Interface curvature in the diffusion-limited growth of a spherical crystal

Problem. A spherical Sb₂Te₃ crystal grows in a Te-rich Sb–Te melt by diffusion of Sb. The parabolic law R = 2q√(Dt) assumes that the melt at the interface has its flat-interface composition, whatever the radius R. (a) Derive the law and show where this assumption enters. (b) Find the composition at a curved interface. (c) Derive the first correction to R(t). (d) Evaluate it for a model melt.

Premises. The melt is unbounded, isothermal and at rest, with a constant interdiffusion coefficient D. Both phases have the same volume v per atom, so growth drives no flow, and the Sb concentration is c = x/v, where x is the atomic fraction of Sb. The crystal stays spherical, has the fixed composition x_c = 2/5 and is in local equilibrium with the adjoining melt. The melt has x = x_far far away and x = x_i at a flat interface, with x_i < x_far < x_c. Define

u = (x − x_i)/(x_c − x_i),  S = (x_far − x_i)/(x_c − x_i).

Solution

(a) The parabolic law

Let u_s be the value of u in the melt at the interface. Diffusion in r > R, with u → S far away, and the Sb balance at the interface give

∂(ru)/∂t = D ∂²(ru)/∂r²,  (1)

u = u_s at r = R,  (2)

(1 − u_s) dR/dt = D ∂u/∂r at r = R.  (3)

The assumption is u_s = 0. It enters the boundary value (2) and the composition jump in (3), and it leaves the problem without a fixed length. Put L = 2√(Dt) and η = r/L, and seek u = u₀(η) with radius R₀ = qL.

Equation (1) becomes u₀″ = −2(η + 1/η)u₀′. Since dL/dt = 2D/L, equation (3) gives u₀′(q) = 2q, and hence u₀″(q) = −4(1 + q²). Integration yields

u₀ = S − 2q³ exp(q²)[exp(−η²)/η − √π erfc(η)].

The condition u₀(q) = 0 fixes q:

S = 2q²(1 − g),  g = √π q exp(q²) erfc(q).  (4)

For small S, g → 0 and 2q² → S, so R₀² = 2SDt.

(b) The curved interface

An isotropic interface energy γ raises the chemical potential of the crystal by 2γv/R per atom. Model the melt as an ideal mixture of Sb and Te atoms at temperature T. Its interface fraction x_s then obeys

x_c ln(x_s/x_i) + (1 − x_c) ln[(1 − x_s)/(1 − x_i)] = 2γv/(k_B T R).

To first order the left side is (x_s − x_i)(x_c − x_i)/[x_i(1 − x_i)]. Therefore

u_s = ℓ/R,  ℓ = 2γv x_i(1 − x_i)/[k_B T (x_c − x_i)²].  (5)

In this linear law u_s equals S at the critical radius R* = ℓ/S.

(c) The first correction

At long times u_s is of order 1/L. Expand to that order, with constants δ and B:

R = qL − δ,  u = u₀(η) + B erfc(η)/[r erfc(q)].

The added term satisfies (1) and vanishes far away. The interface now lies at η = q − δ/L. The terms of order 1/L in (2) give −2qδ + B/q = ℓ/q, or

B = ℓ + 2q²δ.  (6)

The terms of order 1/L² in (3) give

−2ℓ = 4(1 + q²)δ − B(1/q² + 2/g).

Insert (6), multiply by g and use (4). This leaves 2(g − S)δ = ℓ(g + S)/q², so

R = 2q√(Dt) − δ,  δ = ℓ(g + S)/[2q²(g − S)].  (7)

The expansion requires R₀ ≫ δ and R₀ ≫ ℓ. The lag δ is positive, because

g − S = 4q exp(q²) ∫ (η − q)² exp(−η²) dη > 0,

with the integral taken from q to ∞. Curvature thus makes the crystal smaller by a constant length that does not depend on D. A shift of the time origin cannot absorb this lag, since it changes R by a term proportional to 1/√t.

By (4), δ/R* = (1 − g)(g + S)/(g − S), which tends to 1 as S → 0. For small S the result is therefore R = √(2SDt) − R*.

Check by conservation. The excess Sb in the crystal equals the deficit in the melt: (1 − S)R³/3 = ∫ (S − u)r² dr, from R to ∞. The terms of order L² give q²δ = B(g + S)/(4g), which with (6) reproduces (7).

(d) Size of the correction

Take T = 800 K and x_far = 0.23. The assumed model parameters are x_i = 0.2, γ = 0.1 J/m², v = 0.03 nm³ and D = 1 × 10⁻⁹ m²/s. The following values belong to this model and are not measured properties of Sb₂Te₃.

With S = 0.150, equation (4) gives q = 0.370 and g = 0.452. Equation (5) gives ℓ = 2.17 nm and R* = 14.5 nm. By (7) the lag is

δ = 15.8 nm, or 1.09 times R*.

The lag δ is compared with the critical radius R* as x_far varies, with x_i = 0.2, T = 800 K and γ and v held at the values above. Both lengths grow steeply as x_far approaches x_i, and δ stays slightly above R* throughout. The small-S limit δ ≈ R* therefore remains a good estimate even in melts much richer in Sb than the marked model melt, x_far = 0.23.

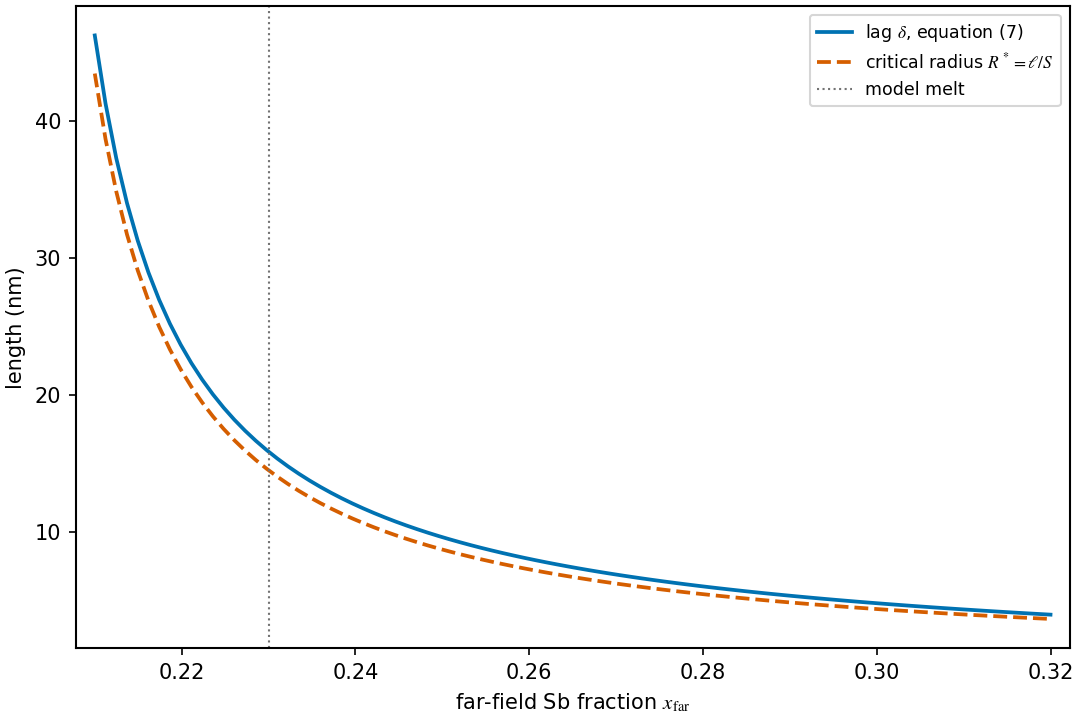

The relative reduction of the radius, δ/R₀, falls as 1/√t:

t = 0.1 ms: R₀ = 234 nm, reduction 6.8 %
t = 1 ms: R₀ = 740 nm, reduction 2.1 %
t = 10 ms: R₀ = 2340 nm, reduction 0.68 %

The first correction is below 1 % of the radius once R₀ exceeds 1580 nm, which the model crystal reaches after 4.59 ms.